# Choosing a formula for graphene's quantum capacitance

**Problem.** A circuit model needs the quantum capacitance $C_q$ of graphene at 300 K: the charge per area added per volt of channel potential $\phi$. Here $e\phi$ is the chemical potential measured from the Dirac point, where the density of states $g$ vanishes. For an ideal sheet (straight bands, no disorder, Fermi velocity $10^6$ m/s), with $y=e\phi/kT$ and $A=0.609$ µF/cm²,

$$C_q=A\ln[2(1+\cosh y)].$$

Two shorter formulas are on offer:

- **parabola:** $A(\ln 4+y^2/4)$
- **V:** $e^2g(e\phi)=A|y|$

(a) Can they cover 0 to 120 mV within 10%?
(b) Within 1%?
(c) What changes at 150 K?

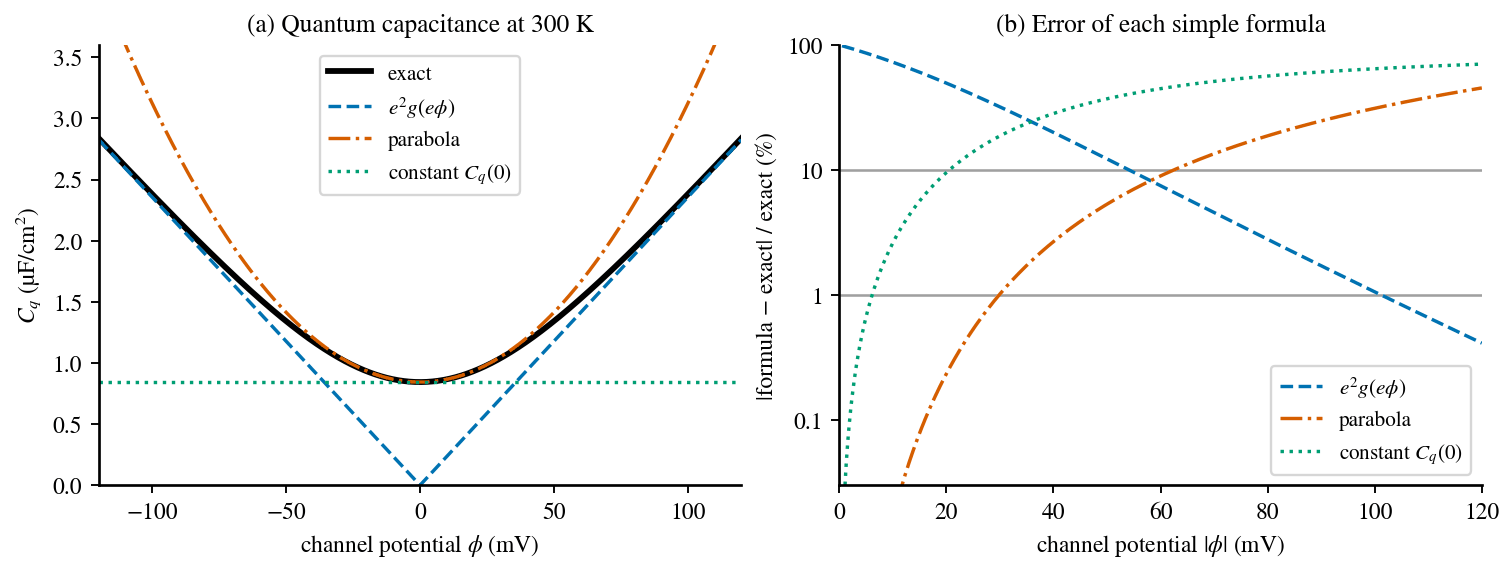

**Solution**

**(a)** In panel (b), follow the upper grey line. The orange curve stays below it up to about 62 mV, and the blue curve is below it from about 54 mV onward. The ranges overlap, so the two formulas suffice.

The best place to switch is where blue and orange cross. The height of that crossing is the largest error of the combined formula.

Panel (a) adds a warning: there the parabola lies above the exact curve and the V below it. The errors have opposite signs, so $C_q$ drops at the switch by *twice* the crossing height, as a percentage of the exact value. A solver that needs a smooth $C_q$ may object to this step even though every value meets the tolerance.

**(b)** On the lower grey line, the parabola serves up to about 30 mV and the V only from about 101 mV. Between them lies a stretch of some 70 mV where neither is good enough. Use the full logarithm there.

**(c)** Divide either short formula by the exact one: $A$ cancels, and only $y$ remains. The error therefore depends on $\phi/T$ alone. Halving the temperature halves every limit, so the 1% limits become about 15 and 50 mV. The overlap found in (a) survives, at half the width in millivolts.

**Why the V becomes so good.** $C_q/e^2$ is the density of states averaged over a thermal window a few $kT$ wide, centred at $e\phi$. On a straight slope, a symmetric average equals the value at the centre, however wide the window. Only the tail reaching past the Dirac point spoils this, and that tail shrinks exponentially. Hence the nearly straight fall of the blue curve on the logarithmic axis.

**Result for any temperature in this model**

| Tolerance | Parabola | V |
|---|---|---|
| 10% | $\lvert e\phi\rvert\lesssim 2.4\,kT$ | $\lvert e\phi\rvert\gtrsim 2.1\,kT$ |
| 1% | $\lvert e\phi\rvert\lesssim 1.2\,kT$ | $\lvert e\phi\rvert\gtrsim 3.9\,kT$ |